# The BB1 composite rotation

A resonant pulse whose Rabi frequency is off by a fraction $\epsilon$ rotates a two-level system through the wrong angle. The Wimperis BB1 sequence adds three pulses, $180^\circ_{\phi}\,360^\circ_{3\phi}\,180^\circ_{\phi}$ with $\phi=\arccos(-\theta/4\pi)$, to a pulse of nominal angle $\theta$. The added pulses suffer the same fractional error, and their errors cancel that of the original pulse in first and second order. This page derives the phases and the remaining error, then applies the result to a model tweezer array.

## Premises and conventions

1. Each atom is a closed two-level system with states $|0\rangle$ and $|1\rangle$. The Pauli matrices refer to this basis, with $\sigma_z=|0\rangle\langle0|-|1\rangle\langle1|$. A scalar added to a matrix stands for that multiple of the identity.
2. The drive is resonant. In the frame rotating at the drive frequency, we take as the Hamiltonian the rotating-wave form

$$H(t)=\frac{\hbar}{2}(1+\epsilon)\,\Omega(t)\,\sigma_\alpha,\qquad \sigma_\alpha=\sigma_x\cos\alpha+\sigma_y\sin\alpha. \tag{1}$$

3. The nominal Rabi frequency $\Omega(t)\ge0$ and the drive phase $\alpha$ are set as intended. The phase is constant within each pulse, and $H=0$ between pulses.
4. The fractional amplitude error $\epsilon$ may differ from atom to atom. For a given atom it has the same value throughout the sequence.
5. The target is a rotation about $x$ through an angle $\theta$, with $0<\theta<4\pi$. In operator products the rightmost factor acts first.

### Pauli algebra

From $\sigma_x^2=\sigma_y^2=1$ and $\sigma_x\sigma_y=-\sigma_y\sigma_x=i\sigma_z$ it follows that

$$\sigma_\alpha\sigma_\gamma=\cos(\gamma-\alpha)+i\sigma_z\sin(\gamma-\alpha).$$

Hence $\sigma_\alpha^2=1$ and $\sigma_\alpha\sigma_\gamma+\sigma_\gamma\sigma_\alpha=2\cos(\gamma-\alpha)$, so two such matrices anticommute when their phases differ by $\pi/2$. Multiplying the anticommutator by $\sigma_\alpha$ gives

$$\sigma_\alpha\sigma_\gamma\sigma_\alpha=2\cos(\gamma-\alpha)\,\sigma_\alpha-\sigma_\gamma=\sigma_{2\alpha-\gamma}, \tag{2}$$

where the last step uses the sum-to-product formulas for sine and cosine. Conjugation by $\sigma_\alpha$ therefore reflects an axis in the $xy$ plane about the direction $\alpha$.

### One pulse

Within a pulse, the Hamiltonians (1) at different times commute. The Schrödinger equation is then solved by the exponential of $-(i/\hbar)\int H\,dt$. A pulse of nominal area $\beta=\int\Omega\,dt$ has the propagator $R(\beta(1+\epsilon),\alpha)$, where

$$R(\beta,\alpha)=e^{-i\beta\sigma_\alpha/2}=\cos\frac{\beta}{2}-i\sigma_\alpha\sin\frac{\beta}{2}. \tag{3}$$

The second form follows by summing the exponential series with $\sigma_\alpha^2=1$. Angles about a common axis add, and two special cases are

$$R(\pi,\alpha)=-i\sigma_\alpha,\qquad R(2\pi,\alpha)=-1. \tag{4}$$

### Fidelity

Let $U=R(\theta,0)$ be the target and $V$ the propagator that the pulses produce. The error operator $E=VU^\dagger$ is unitary with unit determinant, so it can be written with real coefficients as

$$E=e_0-i\,\mathbf e\cdot\boldsymbol\sigma,\qquad e_0^2+|\mathbf e|^2=1.$$

The Pauli matrices are traceless. The fidelity is therefore

$$F=\tfrac12\left|\operatorname{Tr}(VU^\dagger)\right|=|e_0|,\qquad 1-F=\frac{|\mathbf e|^2}{1+F}, \tag{5}$$

where the second relation comes from $1-F^2=|\mathbf e|^2$.

To interpret $F$, let the intended output state $|\psi\rangle$ have the unit Bloch vector $\mathbf n$. The actual output is $E|\psi\rangle$, and the probability of finding it in the intended state is $|\langle\psi|E|\psi\rangle|^2=e_0^2+(\mathbf e\cdot\mathbf n)^2$. Thus $F^2$ is the smallest such probability over all pure input states, reached when $\mathbf n$ is perpendicular to $\mathbf e$.

## Step 1: the uncorrected pulse

A single pulse gives $V=R(\theta(1+\epsilon),0)=R(\theta\epsilon,0)\,U$, so that $E=R(\theta\epsilon,0)$. For $|\theta\epsilon|\le\pi$, equations (3) and (5) give

$$1-F_{\rm single}=1-\cos\frac{\theta\epsilon}{2}=\frac{\theta^2\epsilon^2}{8}+O(\epsilon^4). \tag{6}$$

A correction must equal the identity at $\epsilon=0$ and must undo the excess rotation $R(\theta\epsilon,0)$ at small $\epsilon$.

## Step 2: separate the errors from the nominal rotations

Follow the $\theta$ pulse by a block of three pulses with nominal areas $\pi,2\pi,\pi$ and phases $\phi,\phi',\phi$, both phases still free. The block has the propagator

$$W=R(\pi(1+\epsilon),\phi)\,R(2\pi(1+\epsilon),\phi')\,R(\pi(1+\epsilon),\phi).$$

Define $x=\pi\epsilon$. Split each pulse into its nominal part and its error, placing the nominal parts of the outer pulses next to the middle pulse. With (4),

$$W=R(x,\phi)\,(-i\sigma_\phi)\,\bigl[-R(2x,\phi')\bigr]\,(-i\sigma_\phi)\,R(x,\phi).$$

The scalar factors multiply to $(-i)(-1)(-i)=1$. By (2) and (3), $\sigma_\phi R(2x,\phi')\sigma_\phi=R(2x,2\phi-\phi')$. Therefore

$$W=R(x,\phi)\,R(2x,\chi)\,R(x,\phi),\qquad \chi=2\phi-\phi'. \tag{7}$$

Every angle in (7) is proportional to $\epsilon$, so $W=1$ at $\epsilon=0$ for any choice of phases. The full sequence is $V=W\,R(\theta(1+\epsilon),0)$, and its error operator is

$$E=W\,R(\theta\epsilon,0). \tag{8}$$

The block may also be placed before the $\theta$ pulse or inserted partway through it. The two pieces of the split pulse and $U^\dagger$ are all rotations about $x$. Cyclic invariance of the trace combines them into $R(\theta\epsilon,0)$, so $F$ is the same for every placement.

## Step 3: choose the phases

Expanding the four factors of (7) and (8) to first order gives

$$E=1-\frac{i\epsilon}{2}\left(2\pi\sigma_\phi+2\pi\sigma_\chi+\theta\sigma_x\right)+O(\epsilon^2).$$

The first-order term vanishes when the coefficients of $\sigma_y$ and $\sigma_x$ both vanish:

$$\sin\phi+\sin\chi=0,\qquad \cos\phi+\cos\chi=-\frac{\theta}{2\pi}.$$

Modulo $2\pi$, the first equation has the solutions $\chi=\phi+\pi$ and $\chi=-\phi$. The former makes the sum of cosines zero, which contradicts $\theta>0$. The latter gives $\phi'=2\phi-\chi=3\phi$ and $2\cos\phi=-\theta/2\pi$. Choosing the root with $\sin\phi>0$, we obtain

$$\boxed{\phi=\arccos\left(-\frac{\theta}{4\pi}\right),\qquad \phi'=3\phi.} \tag{9}$$

Premise 5 ensures that $\phi$ is real. The factor 3 comes from the reflection (2): the outer $\pi$ pulses map the phase $3\phi$ to $-\phi$, so the $y$ components of the errors cancel while their $x$ components add up to oppose the error of the $\theta$ pulse.

## Step 4: the correction block in closed form

Write $c=\cos\phi$, $s=\sin\phi$ and $\sigma_\perp=\sigma_{\phi+\pi/2}$. The middle axis of (7) decomposes as $\sigma_{-\phi}=\sigma_\phi\cos2\phi-\sigma_\perp\sin2\phi$, so

$$R(2x,-\phi)=\left(\cos x-i\sigma_\phi\sin x\cos2\phi\right)+i\sigma_\perp\sin x\sin2\phi.$$

The bracket commutes with the outer factors $R(x,\phi)$, which combine to $\cos x-i\sigma_\phi\sin x$. The last term anticommutes with $\sigma_\phi$, so that $R(x,\phi)\sigma_\perp R(x,\phi)=\sigma_\perp R(-x,\phi)R(x,\phi)=\sigma_\perp$. Multiplying out,

$$W=\cos^2x-\sin^2x\cos2\phi-i\sigma_\phi(1+\cos2\phi)\sin x\cos x+i\sigma_\perp\sin x\sin2\phi.$$

Now substitute $\sigma_\phi=c\sigma_x+s\sigma_y$, $\sigma_\perp=-s\sigma_x+c\sigma_y$, $1+\cos2\phi=2c^2$ and $\sin2\phi=2sc$. The result is $W=w_0-i(w_x\sigma_x+w_y\sigma_y)$ with

$$\begin{aligned}w_0&=1-2c^2\sin^2x,\\ w_x&=2c\sin x\,\bigl[1-c^2(1-\cos x)\bigr],\\ w_y&=-2c^2s\sin x\,(1-\cos x).\end{aligned} \tag{10}$$

By (9), $\theta\epsilon/2=-2cx$. The remaining factor in (8) is therefore $R(\theta\epsilon,0)=C+iS\sigma_x$, with $C=\cos(2cx)$ and $S=\sin(2cx)$. Using $\sigma_y\sigma_x=-i\sigma_z$ in the product (8) gives

$$\begin{aligned}e_0&=w_0C+w_xS, & e_x&=w_xC-w_0S,\\ e_y&=w_yC, & e_z&=w_yS.\end{aligned} \tag{11}$$

No expansion in $\epsilon$ enters (10) or (11).

## Step 5: the remaining error

The Taylor series of the ingredients are

$$\begin{aligned}w_0&=1-2c^2x^2+O(x^4), & C&=1-2c^2x^2+O(x^4),\\ w_x&=2cx-\left(\tfrac13c+c^3\right)x^3+O(x^5), & S&=2cx-\tfrac43c^3x^3+O(x^5),\\ w_y&=-c^2s\,x^3+O(x^5).\end{aligned}$$

In $e_x$ the linear terms cancel, and so do the two cross terms $4c^3x^3$. The cubic coefficient that remains is $-\tfrac13c-c^3+\tfrac43c^3=-\tfrac13cs^2$. Thus

$$e_x=-\tfrac13cs^2x^3+O(x^5),\qquad e_y=-c^2s\,x^3+O(x^5),\qquad e_z=-2c^3s\,x^4+O(x^6). \tag{12}$$

The second order has vanished without a further condition on the phases. The components $e_x$ and $e_y$ are odd in $x$ and so contain no $x^2$ term. The symmetric block $W$ has no $\sigma_z$ part, so $e_z$ is the product of $w_y$ and $S$ and starts at fourth order. Hence $V=U+O(\epsilon^3)$.

Squaring (12) and using $s^2=1-c^2$,

$$|\mathbf e|^2=c^2s^2\left(\frac{s^2}{9}+c^2\right)x^6+O(x^8)=\frac{c^2(1-c^2)(1+8c^2)}{9}\,x^6+O(x^8).$$

In (5) the denominator is $1+F=2+O(x^6)$, so the leading infidelity is half of this. Inserting $c^2=\theta^2/16\pi^2$ and $x=\pi\epsilon$ gives

$$\boxed{1-F_{\rm BB1}=\frac{32\pi^4\theta^2+14\pi^2\theta^4-\theta^6}{9216}\,\epsilon^6+O(\epsilon^8).} \tag{13}$$

At $\theta=\pi$ the numerator is $45\pi^6$. Under premises 1–5, the leading infidelity of a $\pi$ rotation therefore falls from $\pi^2\epsilon^2/8$ to

$$1-F_{\rm BB1}=\frac{5\pi^6}{2^{10}}\,\epsilon^6+O(\epsilon^8). \tag{14}$$

## Step 6: the π rotation at finite error

For $\theta=\pi$ we have $c=-1/4$. Take $|\epsilon|\le1$ and define $k=\cos(x/2)$, which lies between 0 and 1 and equals $F_{\rm single}$ by (6). Then $C=k$ and $S=-\sin(x/2)$. With $\sin x=2k\sin(x/2)$ and $1-\cos x=2(1-k^2)$, equations (10) and (11) give

$$e_0=k\left[1-\frac{k^2(1-k^2)}{2}\right]+k(1-k^2)\left[1-\frac{1-k^2}{8}\right]=\frac{15k-10k^3+3k^5}{8}.$$

This is non-negative, since $10k^2<15$, and so it equals $F_{\rm BB1}$. Subtracting the single-pulse fidelity leaves

$$F_{\rm BB1}-F_{\rm single}=\frac{k(1-k^2)(7-3k^2)}{8},$$

which is positive for $0<k<1$. BB1 thus has the higher fidelity for every error with $0<|\epsilon|<1$.

In terms of the single-pulse infidelity $\delta=1-k=2\sin^2(\pi\epsilon/4)$, the polynomial for $e_0$ becomes

$$1-F_{\rm BB1}=\frac{\delta^3\,(20-15\delta+3\delta^2)}{8}. \tag{15}$$

For $0\le\delta\le1$ the bracket is at most 20, and $|\sin y|\le|y|$ gives $\delta\le\pi^2\epsilon^2/8$. Hence $1-F_{\rm BB1}\le\tfrac52\delta^3\le5\pi^6\epsilon^6/2^{10}$. The leading term in (14) is an upper bound throughout $|\epsilon|\le1$.

## Illustration: a row of Rb-87 tweezers

Model a row of 11 tweezers, each holding one $^{87}$Rb atom at a fixed position and each atom obeying premises 1–5. The atoms sit at $y_j=jd$, with $j=-5,\dots,5$. One global drive addresses them all, with the assumed Rabi-frequency profile

$$\Omega_j=\Omega_0\,e^{-y_j^2/w^2}.$$

The assumed parameters are a spacing $d$ of 5 µm, a profile width $w$ of 80 µm and a central Rabi frequency $\Omega_0/2\pi$ of 100 kHz. All the numbers below belong to this model.

We apply a $\pi$ rotation with rectangular pulses timed for the central atom, so that $\epsilon_j=e^{-y_j^2/w^2}-1$. Equation (9) gives the phases $\phi$ = 104.5° and $3\phi$ = 313.4°. The single pulse lasts $\pi/\Omega_0$ = 5 µs. Played without gaps, the BB1 sequence lasts $5\pi/\Omega_0$ = 25 µs.

The central atom has no error, and sites $\pm j$ are equivalent. The other sites give:

| Site $j$ | $\epsilon_j$ (%) | Single pulse, $1-F$ from (6) | BB1, $1-F$ from (15) | Bound $5\pi^6\epsilon_j^6/2^{10}$ |
|---|---|---|---|---|
| ±1 | −0.390 | 1.88 × 10⁻⁵ | 1.65 × 10⁻¹⁴ | 1.65 × 10⁻¹⁴ |
| ±2 | −1.55 | 2.97 × 10⁻⁴ | 6.52 × 10⁻¹¹ | 6.52 × 10⁻¹¹ |
| ±3 | −3.45 | 0.00147 | 7.96 × 10⁻⁹ | 7.98 × 10⁻⁹ |
| ±4 | −6.06 | 0.00453 | 2.31 × 10⁻⁷ | 2.32 × 10⁻⁷ |
| ±5 | −9.30 | 0.0107 | 3.00 × 10⁻⁶ | 3.04 × 10⁻⁶ |

At the end sites, where the amplitude error is largest, BB1 lowers the infidelity by a factor of 3500, and the bound lies 1.3% above the value from (15). Averaged over the 11 atoms, the infidelity falls from 0.00309 to 5.90 × 10⁻⁷. If each atom is required to have $1-F$ below 10⁻⁴, the single pulse meets the requirement at the three central sites, while BB1 meets it at all 11 with a sequence five times as long.

How large an amplitude error can each method tolerate before it misses this requirement? The plot shows the infidelity of the $\pi$ rotation against $|\epsilon|$ on logarithmic axes, with points for the sites $\pm1$ to $\pm5$: the single pulse rises with slope 2, while BB1 follows its bound of slope 6 and falls visibly below it only at large errors. The single pulse crosses $1-F$ = 10⁻⁴ at an error of 0.90%, and BB1 only at about 17%, well beyond the 9.3% of the end sites.

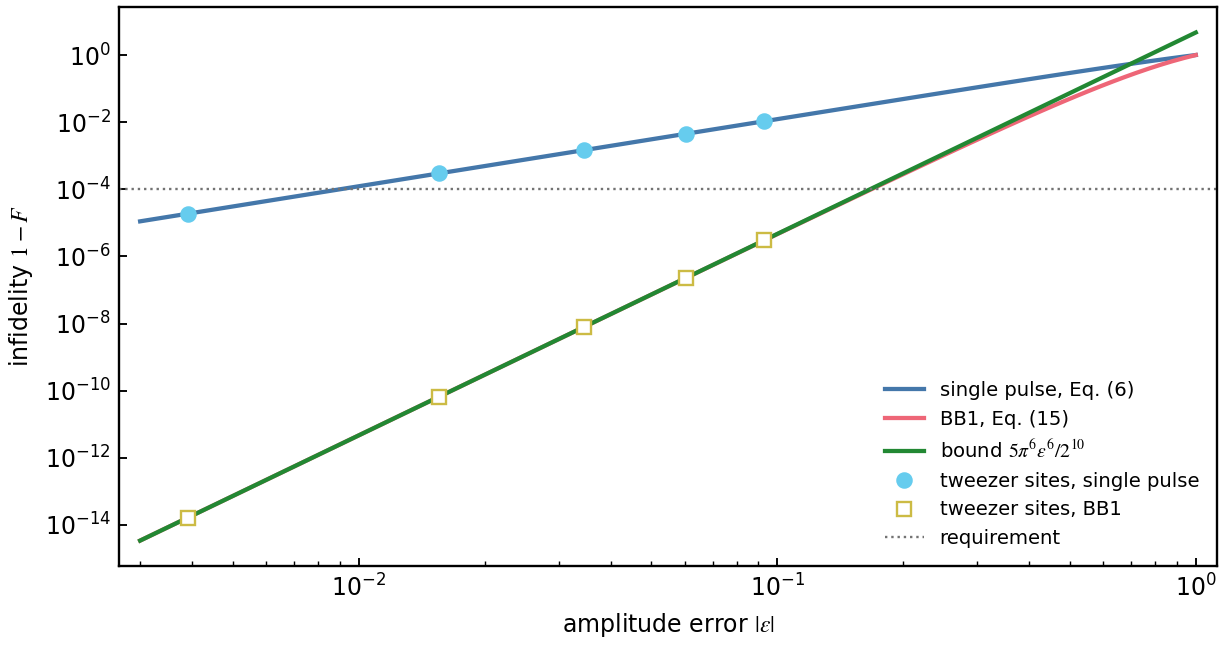

